# How far does a negative bit line pull down a cell node that is being written low?

**Question.** I describe a six-transistor static memory cell with square-law transistors. One node stores a 1, and I write a 0 into it by opening the word line and driving its bit line below ground. The access transistor pulls the node down while the cell's p-channel pull-up holds it up. At what voltage does the node settle before the other half of the cell reacts? And how much negative voltage do I need at the slow-NMOS fast-PMOS corner, where the pull-up is strong relative to the access transistor?

## Answer

With $U=V_{DD}-V_T$, pull-up to access strength ratio $p$ and the bit line at $-V_n$, the node settles at

$$V^*=U-\sqrt{(U+V_n)^2-pU^2},\qquad V^*\le V_T .$$

The problems below build this result, find its range, and apply it to the corner.

**Conventions and premises.** Node A is the node written low, at voltage $V$, starting from $V_{DD}$. Node B is its complement, at voltage $V_B$, starting from 0. The word line is at $V_{DD}$, A's bit line at $-V_n$ and B's bit line at $V_{DD}$. All voltages refer to ground.

All transistors have the same constant threshold magnitude $V_T$, and they carry no current at or below threshold. Channel-length modulation, velocity saturation, body effect and junction currents are left out. The strengths are $k_a$ for the access transistor and $k_p$ for the pull-up, each being mobility times gate capacitance per area times width over length, and $p=k_p/k_a$. I take $V_{DD}>2V_T$, so that $U>V_T$, and $0\le V_n<V_T$.

### Problem 1: the access transistor

Find the current $I_a$ that flows from A to the bit line, for $-V_n\le V\le V_{DD}$.

**Solution.** The bit line is the lower terminal, so it acts as the source. At a point of the channel with potential $s$, the gate voltage in excess of threshold is $V_{DD}-V_T-s=U-s$. In the square-law model the current is $k_a$ times the integral of this excess along the channel potential:

$$I_a=k_a\int_{-V_n}^{V}(U-s)\,ds=\frac{k_a}{2}\left[(U+V_n)^2-(U-V)^2\right],\qquad V\le U .$$

This is the usual triode expression with gate overdrive $U+V_n$ and drain-source voltage $V+V_n$.

At $V=U$ the excess at the drain end vanishes and the transistor saturates. For $V\ge U$ the current stays at $k_a(U+V_n)^2/2$. Both regions fit into one formula:

$$I_a=\frac{k_a}{2}\left[(U+V_n)^2-\max(U-V,0)^2\right].$$

The negative bit line enters through $U+V_n$ alone: it raises the overdrive and the drain-source voltage by the same amount.

### Problem 2: the pull-up

Find the current $I_p$ that the pull-up delivers into A while B is at 0.

**Solution.** The source is at $V_{DD}$ and the gate at 0. At channel potential $s$ the excess over threshold is $s-V_T$. For $V\ge V_T$ the whole channel is conducting, and

$$I_p=k_p\int_V^{V_{DD}}(s-V_T)\,ds=\frac{k_p}{2}\left[U^2-(V-V_T)^2\right].$$

At $V=V_T$ the excess at the drain vanishes. Below that the pull-up is saturated, with $I_p=k_pU^2/2$. Together,

$$I_p=\frac{k_p}{2}\left[U^2-\max(V-V_T,0)^2\right].$$

Thus the pull-up is saturated when A is *low*, at $V\le V_T$, whereas the access transistor is saturated when A is *high*, at $V\ge U$.

### Problem 3: the settled level

Keep B at 0. Find the level at which A settles, assuming that it lies at or below $V_T$, and show that A reaches it from $V_{DD}$.

**Solution.** The pull-down of A has its gate at 0. It could conduct if A fell more than $V_T$ below ground, but A stays above $-V_n$ and $V_n<V_T$. The pull-down is therefore off, and the steady state is $I_a=I_p$.

For $V\le V_T<U$ the access transistor is in its triode region and the pull-up is saturated:

$$(U+V_n)^2-(U-V)^2=pU^2 .$$

Hence $(U-V)^2=(U+V_n)^2-pU^2$. Since $V<U$, the positive root for $U-V$ applies:

$$\boxed{V^*=U-\sqrt{(U+V_n)^2-pU^2}}$$

Now let A have a constant capacitance $C_A$, so that

$$C_A\frac{dV}{dt}=I_p-I_a .$$

Between $-V_n$ and $U$, $I_a$ rises strictly with $V$, and above $U$ it is constant. $I_p$ never rises with $V$. So $I_a-I_p$ is positive everywhere between $V^*$ and $V_{DD}$, and A falls from $V_{DD}$ towards $V^*$ without another resting point on the way.

For $V^*<V_T$, a small deviation $\delta=V-V^*$ obeys

$$C_A\frac{d\delta}{dt}=-k_a(U-V^*)\,\delta,\qquad \tau=\frac{C_A}{k_a\sqrt{(U+V_n)^2-pU^2}} .$$

The level is stable. At fixed $k_a$, $p$ and $C_A$, a larger $V_n$ both lowers the level and shortens the final approach to it.

### Problem 4: the range, and what replaces the formula beyond it

Up to which ratio $p$ does the boxed result hold? Where does A settle if $p$ is above this limit but below 1?

**Solution.** The pull-up must be saturated at the settled level. Putting $V=V_T$ into the balance of Problem 3 gives the largest permitted ratio:

$$p_s=\frac{(U+V_n)^2-(U-V_T)^2}{U^2}.$$

For $p\le p_s$ the quantity under the root is at least $(U-V_T)^2$, so the root is real and $V^*\le V_T$. The limit $p_s$ grows with $V_n$: assist widens the range of the formula as well as lowering the node.

For $p_s<p<1$ both transistors are in the triode region at the resting point. The balance is

$$(U+V_n)^2-(U-V)^2=p\left[U^2-(V-V_T)^2\right],$$

which rearranges to $(1-p)V^2-2bV+c=0$ with

$$b=U-pV_T,\qquad c=U^2-(U+V_n)^2+p\,(U^2-V_T^2).$$

The left side of this quadratic is proportional to $I_p-I_a$. It is positive at $V=V_T$, because $p>p_s$. It is negative at $V=U$, because there the pull-up term is below $pU^2$, and $pU^2<(U+V_n)^2$. The parabola opens upwards, so its smaller root lies between $V_T$ and $U$:

$$V^*=\frac{b-\sqrt{b^2-(1-p)c}}{1-p}.$$

### Problem 5: why $V_T$ is also the level that matters for the write

Show that the write completes if the boxed level satisfies $V^*<V_T$, even when B starts to move before A has settled. Let the word line stay open long enough.

**Solution.** Let $V_B$ take any value between 0 and $V_{DD}$. A higher $V_B$ lowers the gate drive of A's pull-up, so the pull-up current is at most the $I_p$ of Problem 2. A's pull-down can carry current out of A when $V>0$, and none into it.

Therefore, at every $V$ above both $V^*$ and 0, the net current into A is negative, whatever B does. Both of these bounds lie below $V_T$, so A falls below $V_T$ and stays there.

Once $V<V_T$, the pull-down of B is off. B's pull-up has the overdrive $V_{DD}-V-V_T=U-V$, which is positive. With no path to ground, B charges to $V_{DD}$. This switches A's pull-up off and A's pull-down on. After the word line closes, the pull-down holds A at 0, and the cell stores the new value.

The condition $V^*<V_T$ thus does two jobs. It keeps A's pull-up saturated, which makes the formula valid, and it turns B's pull-down off, which guarantees the write. The second statement is a sufficient condition; the argument does not show that a write with $V^*\ge V_T$ fails.

### Problem 6: assist needed, and sensitivity

Find the $V_n$ that brings A to a chosen level $V_t\le V_T$. How strongly does the level respond to $V_n$ and to $p$?

**Solution.** Solve the balance of Problem 3 for $V_n$:

$$V_n=\sqrt{pU^2+(U-V_t)^2}-U .$$

A negative value means that A settles below $V_t$ with no assist. Differentiating the boxed result gives

$$\frac{\partial V^*}{\partial V_n}=-\frac{U+V_n}{\sqrt{(U+V_n)^2-pU^2}},\qquad
\frac{\partial V^*}{\partial p}=\frac{U^2}{2\sqrt{(U+V_n)^2-pU^2}} .$$

For $p>0$ the first slope has a magnitude above 1: the node moves down by more than the bit line does. Writing the magnitude as $1/\sqrt{1-pU^2/(U+V_n)^2}$ shows that it falls as $V_n$ grows, so the first millivolts within the formula's range are the most effective.

The second slope also shrinks as $V_n$ grows. Assist makes the written level less sensitive to the strength ratio, which is the quantity that the corner shifts.

A useful special case is a ratio raised from $p_0$ to $p$, with the requirement that A return to the level it had at $p_0$ without assist. For that level $(U-V_t)^2=(1-p_0)U^2$, so

$$V_n=U\left(\sqrt{1+p-p_0}-1\right).$$

This holds when the level at $p_0$ is itself at or below $V_T$.

### Problem 7: the slow-NMOS fast-PMOS corner

A model cell runs at $V_{DD}=$ 0.8 V with an assumed threshold magnitude of 0.3 V. Its assumed typical strength ratio is 0.6. At the corner, the n-channel strength is multiplied by an assumed factor 0.8 and the p-channel strength by an assumed factor 1.2, with the thresholds unchanged. Find

1. the settled level without assist, at the typical point and at the corner;
2. the assist that brings the corner node down to $V_T$;
3. the assist that restores the typical level;
4. the level with the bit line at $-$100 mV.

**Solution.** The overdrive is $U=$ 0.500 V. The corner raises the ratio to

$$p=p_0\,\frac{f_p}{f_n},$$

with $p_0$ the typical ratio and $f_p$, $f_n$ the two factors. This gives $p=$ 0.900.

**1. No assist.** For $V_n=0$ the limit of Problem 4 is $p_s=$ 0.840. The typical ratio lies below it, so the boxed formula applies and gives $V^*=$ 184 mV.

The corner ratio lies above $p_s$, so the pull-up is no longer saturated at the resting point. The quadratic of Problem 4 gives $V^*=$ 338 mV. This is above $V_T$, and the guarantee of Problem 5 is lost.

**2. Reaching the threshold.** With $V_t=V_T$, Problem 6 gives

$$V_n=\sqrt{pU^2+(U-V_T)^2}-U,$$

which is 14.8 mV. Any larger assist within the premise $V_n<V_T$ puts the node below $V_T$ and guarantees the write in this model.

**3. Restoring the typical level.** The special case of Problem 6 gives $V_n=$ 70.1 mV. With this assist the corner cell settles at the same 184 mV as the typical cell does with a grounded bit line.

**4. A chosen assist.** For $V_n=$ 100 mV the boxed formula gives $V^*=$ 133 mV. This is below $V_T$, as the formula requires, and also below the typical level without assist.

The corner levels for several bit-line voltages, with the magnitude of the slope $\partial V^*/\partial V_n$, are:

| $V_n$ (mV) | $V^*$ at the corner (mV) | slope magnitude |
|---:|---:|---:|
| 50 | 222 | 1.98 |
| 100 | 133 | 1.63 |
| 150 | 55.6 | 1.46 |

Each row has $V^*<V_T$ and $V_n<V_T$. The second inequality also keeps the access transistors of unselected cells on the same bit line off: their gates are at 0, so their gate-source voltage is at most $V_n$.

The settled level $V^*$ is plotted against $V_n$ for the typical ratio 0.6 and the corner ratio 0.900, with $V_{DD}=$ 0.8 V, $V_T=$ 0.3 V and B held at 0. The corner curve starts above $V_T$, crosses it at 14.8 mV and reaches the typical level without assist at 70.1 mV. The two curves draw closer as $V_n$ grows, because assist makes the level less sensitive to the strength ratio.

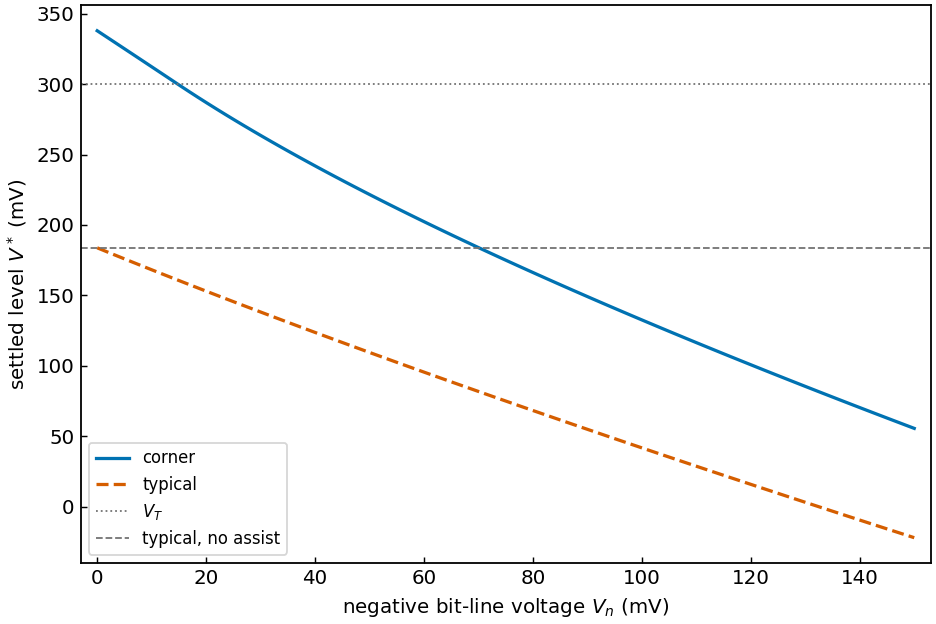

For this model corner, then, the negative bit line first restores the guarantee of a completed write, at 14.8 mV, and then compensates the whole shift of the settled level, at 70.1 mV. These voltages follow from the assumed threshold and strengths; for another cell, insert its $U$, $V_T$ and $p$ into the same formulas.